# Thermal time constants of an N-tier ladder

A stack of $N$ dies is modelled as a thermal ladder with the following premises. The tiers are numbered $j=1,\dots,N$, starting at the heat sink. Each tier has a single temperature and a heat capacity $C$. Neighbouring tiers are joined by a thermal resistance $R$ that stores no heat, and tier 1 is joined to the sink by the same resistance $R$. The sink is held at a fixed temperature, and no heat leaves through the sides or through the outer face of tier $N$, the top tier. Both $R$ and $C$ are independent of temperature. We write $\theta_j$ for the temperature of tier $j$ above that of the sink and $P_j$ for the power dissipated in it.

## Problem 1. The equations of the ladder

Write the heat balance in matrix form, and show that an unpowered stack relaxes as a sum of $N$ decaying exponentials.

**Solution.** Tier $j$ gains heat from its own source and from its two neighbours:

$$
C\frac{d\theta_j}{dt}=\frac{\theta_{j-1}-\theta_j}{R}+\frac{\theta_{j+1}-\theta_j}{R}+P_j . \tag{1}
$$

This holds for the two end tiers as well if we define

$$
\theta_0=0,\qquad \theta_{N+1}=\theta_N . \tag{2}
$$

The first condition represents the sink, and the second makes the heat flow through the top face vanish. Collecting temperatures and powers in column vectors gives

$$
RC\,\frac{d\boldsymbol\theta}{dt}=-K\boldsymbol\theta+R\,\mathbf P , \tag{3}
$$

where the dimensionless matrix $K$ has $K_{jj}=2$ for $j<N$, $K_{NN}=1$, the entries $-1$ next to the diagonal, and zeros elsewhere.

Since $K$ is real and symmetric, it has an orthonormal basis of eigenvectors $\mathbf v_k$ with real eigenvalues $\lambda_k$. For any real vector $\mathbf u$, with $u_0=0$,

$$
\mathbf u^{\mathsf T}K\mathbf u=\sum_{j=1}^{N}(u_j-u_{j-1})^2 ,
$$

which is positive unless $\mathbf u=0$. Every $\lambda_k$ is therefore positive. Substituting $\boldsymbol\theta=\sum_k a_k(t)\,\mathbf v_k$ in (3) separates the modes:

$$
RC\,\frac{da_k}{dt}=-\lambda_k a_k+R\,\mathbf v_k^{\mathsf T}\mathbf P . \tag{4}
$$

Without power, each amplitude decays as $e^{-t/\tau_k}$ with the time constant $\tau_k=RC/\lambda_k$.

## Problem 2. Modes and time constants

Find all $N$ time constants and the normalised modes.

**Solution.** The eigenvalue equation reads $2u_j-u_{j-1}-u_{j+1}=\lambda u_j$, subject to the end conditions (2). The trial vector $u_j=\sin jq$ satisfies $u_0=0$. The addition theorem gives

$$
2\sin jq-\sin(j-1)q-\sin(j+1)q=4\sin^2\frac q2\,\sin jq ,
$$

so that $\lambda=4\sin^2(q/2)$. The condition at the top requires

$$
\sin(N+1)q-\sin Nq=2\cos\left[\left(N+\tfrac12\right)q\right]\sin\frac q2=0 .
$$

Its solutions in $0<q<\pi$ are

$$
q_k=\frac{(2k-1)\pi}{2N+1},\qquad k=1,\dots,N . \tag{5}
$$

Each gives a nonzero vector, because $u_1=\sin q_k\neq0$. The function $4\sin^2(q/2)$ increases on this interval, so the $N$ eigenvalues are distinct and make up the whole spectrum. In decreasing order, the time constants are

$$
\tau_k=\frac{RC}{4\sin^2\dfrac{(2k-1)\pi}{4N+2}} . \tag{6}
$$

For the normalisation we use $\sin^2 jq=(1-\cos 2jq)/2$ and sum the cosines as a geometric series:

$$
\sum_{j=1}^{N}\sin^2 jq=\frac{2N+1}{4}-\frac{\sin(2N+1)q}{4\sin q} .
$$

The last term vanishes at $q=q_k$, and the components of the normalised modes are

$$
v_{k,j}=\frac{2}{\sqrt{2N+1}}\,\sin jq_k . \tag{7}
$$

## Problem 3. The slowest time constant

Find the slowest time constant and its behaviour for large $N$. Is the leading term too large or too small?

**Solution.** Setting $k=1$ in (6) gives

$$
\boxed{\;\tau_1=\frac{RC}{4\sin^2\dfrac{\pi}{4N+2}}\;} \tag{8}
$$

In this mode all tiers deviate from the sink temperature with the same sign, and the deviation grows towards the top, since $0<jq_1<\pi/2$ for $j=1,\dots,N$.

Put $x=\pi/(4N+2)$. The expansion

$$
\frac{1}{4\sin^2x}=\frac1{4x^2}+\frac1{12}+\frac{x^2}{60}+O(x^4)
$$

turns (8) into

$$
\frac{\tau_1}{RC}=\frac{(2N+1)^2}{\pi^2}+\frac1{12}+O(N^{-2}) . \tag{9}
$$

Taking out the highest power of $N$, we obtain

$$
\tau_1=\frac{4N^2RC}{\pi^2}\left[1+\frac1N+O(N^{-2})\right] . \tag{10}
$$

The leading term is $4/\pi^2$ times the product of the total resistance $NR$ and the total capacity $NC$. Both grow in proportion to the number of tiers, which accounts for the square. The leading term is too small for every $N$, because $\sin x<x$ implies $\tau_1>(2N+1)^2RC/\pi^2>4N^2RC/\pi^2$.

## Problem 4. The sum of the time constants

Evaluate $\sum_k\tau_k$ without summing the trigonometric expressions (6).

**Solution.** The eigenvalues of $K^{-1}$ are $1/\lambda_k$, so

$$
\sum_{k=1}^N\tau_k=RC\,\operatorname{tr}K^{-1} .
$$

The inverse follows from the steady state of (3), $\boldsymbol\theta=RK^{-1}\mathbf P$. Let a constant power $P$ be dissipated in tier $m$ and none in the others. All of it flows through the $m$ resistances between that tier and the sink, so $\theta_j=jRP$ for $j\le m$. No heat flows above tier $m$, so $\theta_j=mRP$ for $j\ge m$. Hence

$$
(K^{-1})_{jm}=\min(j,m) . \tag{11}
$$

The diagonal entries are $1,2,\dots,N$, and for every $N$

$$
\boxed{\;\sum_{k=1}^N\tau_k=RC\,\frac{N(N+1)}2\;} \tag{12}
$$

Each tier contributes its capacity multiplied by its resistance $jR$ to the sink. Dividing (10) by (12) shows that the share of the slowest mode in the sum tends to $8/\pi^2$ as $N\to\infty$.

## Problem 5. Response to a power step

The stack starts at the sink temperature. From $t=0$ onwards a constant power $P$ is dissipated in the top tier and none in the others. (a) Find $\theta_N(t)$. (b) With $Q=\theta_1/R$ the heat flow into the sink, find the mean delay of that flow, defined as

$$
t_d=\int_0^\infty\left(1-\frac{Q(t)}{P}\right)dt .
$$

**Solution.** (a) With $a_k(0)=0$, equation (4) integrates to

$$
a_k(t)=\frac{RP\,v_{k,N}}{\lambda_k}\left(1-e^{-t/\tau_k}\right).
$$

By (5), $Nq_k=(2k-1)\pi/2-q_k/2$, so $\sin^2Nq_k=\cos^2(q_k/2)$. Inserting (7) in $\theta_N=\sum_k a_kv_{k,N}$ then gives

$$
\theta_N(t)=P\sum_{k=1}^N r_k\left(1-e^{-t/\tau_k}\right),\qquad r_k=\frac{R}{2N+1}\cot^2\frac{q_k}{2} . \tag{13}
$$

The modal resistances $r_k$ decrease with $k$, so the slowest mode also has the largest amplitude. Since $\cot^2(q_k/2)=4\tau_k/(RC)-1$, the sum rule (12) yields

$$
\sum_{k=1}^N r_k=\frac{R}{2N+1}\,\bigl[2N(N+1)-N\bigr]=NR ,
$$

in agreement with the steady rise $NRP$ given by (11).

(b) When equations (1) are added over all tiers, the flows between tiers cancel and leave

$$
C\,\frac{d}{dt}\sum_{j=1}^N\theta_j=P-Q .
$$

We integrate over time and use the final temperatures $\theta_j(\infty)=jRP$:

$$
t_d=\frac CP\sum_{j=1}^N jRP=RC\,\frac{N(N+1)}2=\sum_{k=1}^N\tau_k . \tag{14}
$$

The sum of the time constants is thus the mean delay between switching on the top tier and the arrival of its heat at the sink.

## Problem 6. Four silicon dies with polymer bonds

Four silicon dies of thickness $d$ = 50 µm and area $S$ = 1 cm² are joined by polymer bonds. For the thermal conductivity of silicon take $\kappa_s$ = 130 W/(m K) (compiled value, Ioffe Institute). The following are assumed parameters of the model: a volumetric heat capacity of the dies $c_v$ = 1.6 J/(cm³ K), a bond thickness $b$ = 5 µm, and an effective bond conductivity $\kappa_b$ = 0.25 W/(m K) that includes the interfaces. The bonds are assumed to store no heat. Place the temperature node of each die at its mid-plane, and assume an attachment to the sink that makes the resistance from the lowest mid-plane to the sink equal to that between neighbouring mid-planes.

Find the time constants of this model stack, check the sum rule, and compare the large-$N$ forms with (8).

**Solution.** The path between neighbouring mid-planes consists of two half dies and one bond in series. Fourier's law for flow normal to the dies gives

$$
R=\frac1S\left(\frac d{\kappa_s}+\frac b{\kappa_b}\right),\qquad C=c_v\,d\,S .
$$

The values are $R$ = 0.204 K/W and $C$ = 8 mJ/K, and the bond supplies 98.1 % of $R$. The area cancels in the product,

$$
RC=c_v\,d\left(\frac d{\kappa_s}+\frac b{\kappa_b}\right),
$$

which equals 1.63 ms. For $N=4$, equation (5) gives $q_k=(2k-1)\pi/9$. Equations (6) and (13) then yield the following values.

| $k$ | $q_k$ | $\tau_k/RC$ | $\tau_k$ (ms) | $r_k/R$ |
|---|---|---|---|---|
| 1 | $\pi/9$ | 8.291 | 13.520 | 3.5737 |
| 2 | $\pi/3$ | 1.000 | 1.631 | 0.3333 |
| 3 | $5\pi/9$ | 0.426 | 0.695 | 0.0782 |
| 4 | $7\pi/9$ | 0.283 | 0.462 | 0.0147 |

The four time constants add up to 16.3 ms, which is $10RC$, as (12) requires. The slowest, $\tau_1$ = 13.5 ms, makes up 82.9 % of the sum.

The leading term $4N^2RC/\pi^2$ gives 10.6 ms, which at four tiers is 22 % below $\tau_1$. The two terms written out in (9) give 13.5 ms, with a relative error of 6.2 × 10⁻⁵.

## Problem 7. Heating of the four-die stack

The model stack of Problem 6 starts at the sink temperature, and a power $P$ = 30 W is switched on in its top die. Find the final temperature rise of that die, the time $t_*$ at which it reaches nine tenths of this rise, and the mean delay of the heat flow into the sink.

**Solution.** The final rise is $4RP$ = 24.5 K, of which the slowest mode carries the fraction $r_1/4R$ = 0.893. By (13), the time $t_*$ satisfies

$$
\sum_{k=1}^{4}r_k\,e^{-t_*/\tau_k}=\frac{4R}{10} .
$$

The left side falls monotonically from $4R$ to zero, so there is one root. Solving numerically gives $t_*$ = 29.6 ms. Keeping the slowest mode alone gives

$$
t_*\approx\tau_1\ln\frac{10\,r_1}{4R} ,
$$

or 29.6 ms, which agrees with the full root to better than one part in $10^6$. The top die of the model therefore completes nine tenths of its rise in 2.19 times the slowest time constant. By (14), the heat flow into the sink follows the power step with a mean delay $t_d=10RC$ = 16.3 ms.

The full rise of the top die, $\theta_4/4RP$, merges with the one-mode form $1-(r_1/4R)\,e^{-t/\tau_1}$ within a few milliseconds, long before $t_*$, because the faster modes have time constants of 1.63 ms or less. The figure shows both against time for the four-die stack with $RC$ = 1.63 ms, together with the heat flow into the sink, $Q/P$, summed from the same four modes. This flow starts with zero slope and lags behind the top temperature, and the area between it and its final value of 1 is the mean delay $t_d$.

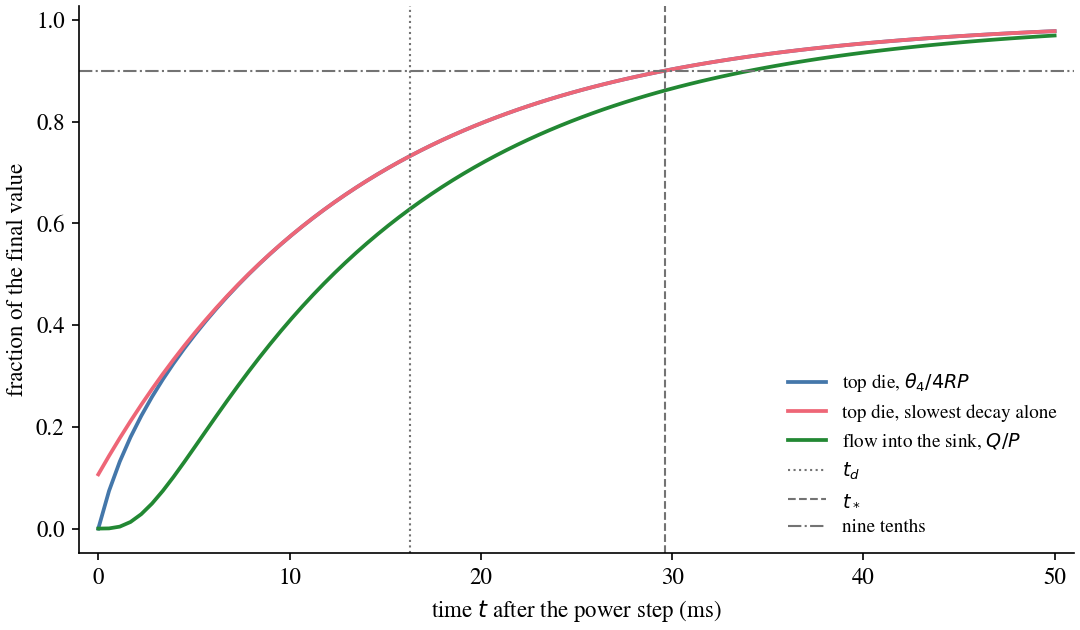

